## The escape window of a gate-oxide screen

A defect in a gate oxide is described by an effective thickness $x$: it breaks down as an oxide of thickness $x$ would under the same voltage. At constant oxide voltage $V$ its life is

$$\tau(x,V)=t_0\,e^{Gx/V},$$

with the same positive constants $t_0$ and $G$ during screening and use. Under a changing voltage, damage $D$ starts at zero and grows as

$$\frac{dD}{dt}=\frac{1}{\tau(x,V(t))},$$

and breakdown occurs when $D=1$. Damage does not recover. The screen applies $V_s$ for a time $t_s>t_0$. Use follows at $V_u<V_s$ for a service life $t_L>t_0$, counted from the end of the screen. Voltage ramps are taken as instantaneous. These premises hold throughout.

### Problem 1. Two thickness limits

Find the largest effective thickness $x_s$ that the screen removes, and the largest effective thickness $x_L$ that would fail within $t_L$ in an unscreened oxide. Express the difference between them through one dimensionless number.

**Solution.** During the screen, damage reaches $t_s/\tau(x,V_s)$. Breakdown by the end of the screen therefore requires $\tau(x,V_s)\le t_s$. Taking the logarithm gives $x\le x_s$ with

$$x_s=\frac{V_s}{G}\ln\frac{t_s}{t_0}.$$

The same argument for use without a screen gives

$$x_L=\frac{V_u}{G}\ln\frac{t_L}{t_0}.$$

Define $q$ as the service life divided by the life that a fresh defect at the screening limit has in use:

$$q=\frac{t_L}{\tau(x_s,V_u)}=\frac{t_L}{t_0}\left(\frac{t_s}{t_0}\right)^{-V_s/V_u}.$$

Its logarithm is

$$\ln q=\ln\frac{t_L}{t_0}-\frac{V_s}{V_u}\ln\frac{t_s}{t_0}=\frac{G}{V_u}\,(x_L-x_s).$$

Thus $q<1$ is equivalent to $x_L<x_s$. In that case the screen removes every defect that would have failed within $t_L$ without it. If survivors left the screen undamaged, there would be no later failures within $t_L$. Any such failures must therefore come from damage done by the screen itself.

### Problem 2. The life left after the screen

A defect with $x>x_s$ survives the screen. Find its remaining life $t_r$ at $V_u$, using the scaled distance from the limit

$$y=\frac{G(x-x_s)}{V_s},\qquad r=\frac{V_s}{V_u}>1.$$

**Solution.** The damage done in the screen and in use adds up to one at breakdown:

$$\frac{t_s}{\tau(x,V_s)}+\frac{t_r}{\tau(x,V_u)}=1.$$

Since $\tau(x_s,V_s)=t_s$, the life at the screening voltage is $\tau(x,V_s)=t_s e^{y}$. The exponent at the use voltage grows by $G(x-x_s)/V_u=ry$, so

$$\tau(x,V_u)=\tau(x_s,V_u)\,e^{ry}=\frac{t_L}{q}\,e^{ry}.$$

Inserting both lives gives

$$t_r=\frac{t_L}{q}\,e^{ry}\left(1-e^{-y}\right).$$

The first factor is the life of a fresh defect at the screening limit. The factor $1-e^{-y}$ is the share of life that the screen has left. It tends to zero as $y\to0$, so a defect just above $x_s$ enters service close to breakdown, however long a fresh defect of that thickness would have lasted.

### Problem 3. The window has one upper edge

Show that the defects failing within $t_L$ after the screen fill a single interval $x_s<x\le x_s+w$. Find the equation for $w$ and enclose its solution between two simple bounds.

**Solution.** A survivor fails within the service life if $t_r\le t_L$, or

$$f(y)\equiv e^{ry}\left(1-e^{-y}\right)\le q.$$

For $y>0$ both factors of $f$ are positive and increasing. Hence $f$ rises continuously from zero without bound, and $f(y)=q$ has one positive root $y_w$. Defects with $0<y\le y_w$ fail within $t_L$, and those with $y>y_w$ outlast it. The width is

$$w=\frac{V_s}{G}\,y_w,\qquad e^{r y_w}\left(1-e^{-y_w}\right)=q.$$

For an upper bound, write the root equation as

$$e^{y_w}-1=q\,e^{-(r-1)y_w}.$$

Because $r>1$, the right side is less than $q$. The left side is greater than $y_w$. Therefore $y_w<q$.

For a lower bound, use $1-e^{-y_w}<y_w$ in the original equation. This gives $y_w>q e^{-r y_w}$. Since $y_w<q$, the exponential is greater than $e^{-rq}$, and $e^{-rq}>1-rq$. Together,

$$q(1-rq)<y_w<q.$$

### Problem 4. The width for small $q$

Obtain the leading width for $q\ll1$ and its first correction.

**Solution.** Dividing the bounds of Problem 3 by $q$ shows that $y_w/q\to1$ as $q\to0$ at fixed $r$. Hence

$$w\simeq\frac{V_s}{G}\,q=\frac{V_s}{G}\,\frac{t_L}{t_0}\left(\frac{t_s}{t_0}\right)^{-V_s/V_u}.$$

The bounds also control the error: this estimate is larger than $w$, and the excess is less than a fraction $rq$ of the estimate. The condition for its use is thus $rq\ll1$, which is the same as $q\ll1$ when $r$ is of order one.

For the correction, expand $f$ to second order:

$$f(y)=y+\left(r-\tfrac12\right)y^2+O(y^3).$$

Inserting $y_w=q+c\,q^2+O(q^3)$ into $f(y_w)=q$ requires $c+r-\tfrac12=0$. Consequently

$$w=\frac{V_s}{G}\left[q-\left(r-\tfrac12\right)q^2+O(q^3)\right].$$

The scale $V_s/G$ is the increase in thickness that multiplies life at the screening voltage by $e$. The window is the fraction $q$ of this scale, to leading order.

### Problem 5. From a width to a failure probability

Let the number of defects on an oxide area $A$ follow a Poisson law, with independent counts in disjoint thickness intervals. Let $n$ be the constant number of defects per area and per unit of effective thickness, over a range that contains the window. A device fails at the first breakdown of any of its defects. Find the probability that a device which passed the screen fails within $t_L$, and the failure rate in service.

**Solution.** Passing the screen means that no defect lies at $x\le x_s$. The count in the window is independent of this event, so its mean remains

$$m=A\,n\,w.$$

The probability of at least one defect in the window is

$$P=1-e^{-m}.$$

To follow failures in time, replace $t_L$ by a shorter service time $t$. This replaces $q$ by $qt/t_L$, and the width becomes, to leading order,

$$w(t)\simeq\frac{V_s}{G}\,\frac{q\,t}{t_L}=\frac{V_s}{G}\,\frac{t}{\tau(x_s,V_u)}.$$

The surviving fraction of screened devices is $e^{-An\,w(t)}$. Its failure rate, the negative time derivative of its logarithm, is

$$\lambda\simeq\frac{A\,n\,V_s}{G\,\tau(x_s,V_u)}.$$

To leading order this rate does not depend on $t$. The escapes are spread evenly over the service life because remaining life rises linearly with distance from the edge of the screen.

### Problem 6. Voltage against time at the same cut

Two screens have different voltages, both above $V_u$, but their times are chosen to give the same $x_s$. Compare their escape windows for $q\ll1$.

**Solution.** In the form

$$q=\frac{t_L}{t_0}\,e^{-Gx_s/V_u},$$

$q$ contains the screen through $x_s$ alone. Both screens therefore have the same $q$, and the leading width $V_sq/G$ is proportional to $V_s$. The screen at the lower voltage removes the same defects and leaves the narrower window. Its price is time, since

$$t_s=t_0\,e^{Gx_s/V_s}$$

increases as $V_s$ falls.

The reason lies in the damage of survivors. At a distance $x-x_s$ above the limit, the screen has used the fraction $e^{-G(x-x_s)/V_s}$ of life. This fraction falls off more steeply with thickness at the lower voltage.

### Problem 7. A high-voltage driver oxide

A model driver oxide is 25 nm thick. It is screened at 22 V for 10 s and used at 12 V for 3 × 10⁸ s. The assumed life parameters are $G$ = 3.5 × 10⁸ V/cm and $t_0$ = 10⁻¹¹ s. Each device has an oxide area of 0.01 cm². An assumed total of 0.1 defects per cm² is distributed uniformly in effective thickness from zero to the full oxide thickness $d$. Find the escape window and the failure probabilities with and without the screen. Then compare the window with that of a screen at 20 V having the same cut.

**Solution.** The limits from Problem 1 are $x_s$ = 17.37 nm and $x_L$ = 15.38 nm. The cut lies above the unscreened use limit, so all later failures within the service life are due to damage from the screen.

Life at the use voltage of 12 V is plotted against the distance $x-x_s$ above the cut, for defects that have survived 10 s at 22 V and for fresh defects of the same effective thickness. The fresh defects all outlast the service life, whereas the remaining life of the survivors falls toward zero at the cut. It crosses $t_L$ at the distance $w$, the upper edge of the escape window.

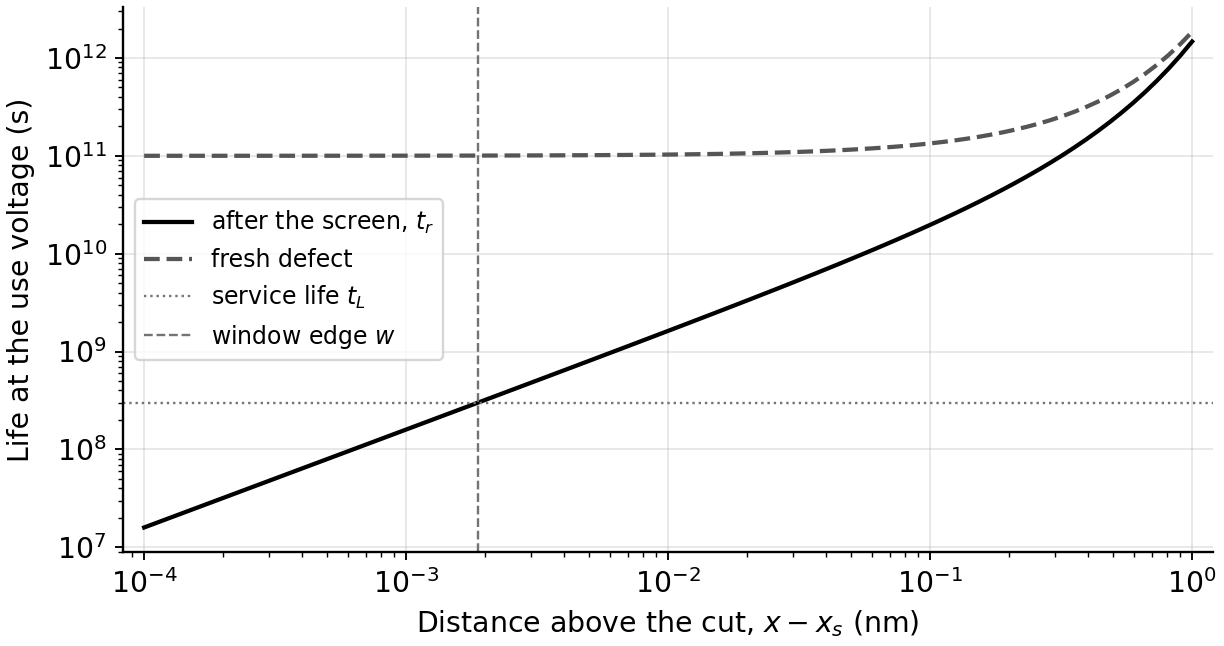

The voltage ratio is $r$ = 1.83, and the small parameter is $q$ = 0.00300. The leading estimate of the width is

$w\simeq V_sq/G$ = 0.00189 nm.

The root of the equation in Problem 3 gives $w$ = 0.00188 nm. The bound on the fractional excess of the estimate is $rq$ = 0.00550.

Changing the screen time while keeping the other conditions gives the following values.

| Screen time (s) | $x_s$ (nm) | $q$ | $V_sq/G$ (nm) | $w$ from the root (nm) |
|---|---|---|---|---|
| 3 | 16.6 | 0.0273 | 0.0171 | 0.0166 |
| 10 | 17.4 | 0.00300 | 0.00189 | 0.00188 |
| 30 | 18.1 | 4.00 × 10⁻⁴ | 2.52 × 10⁻⁴ | 2.51 × 10⁻⁴ |

The cut moves with the logarithm of the screen time, whereas $q$ falls as $t_s^{-r}$. Doubling the screen time divides the leading width by $2^r$ = 3.56.

An oxide site of full thickness must also outlast the service life. Its total damage from the screen and use is 5.33 × 10⁻⁶, which is below one, so it does not fail within $t_L$. The whole escape window lies below the full thickness, as the uniform defect density requires.

With $n$ equal to the total defect density divided by $d$, the Poisson result gives these model probabilities:

- Unscreened devices failing within the service life: 615 per million.
- Devices removed by the screen: 694 per million.
- Screened devices failing within the service life: 0.0751 per million that pass.

The screen removes more devices than would have failed without it, because $x_s>x_L$. In return, the thickness interval that supplies failures shrinks from $x_L$ to $w$, by a factor of 8190.

For the same $x_s$, a screen at 20 V must last 158 s. The roots of the window equation for the two screens give a width ratio of 0.910, against the leading prediction of 0.909. The longer screen at lower voltage thus removes the same defects and leaves fewer escapes.

For the driver oxide, the escape window is therefore a strip 0.00188 nm wide, directly above the cut at 17.37 nm.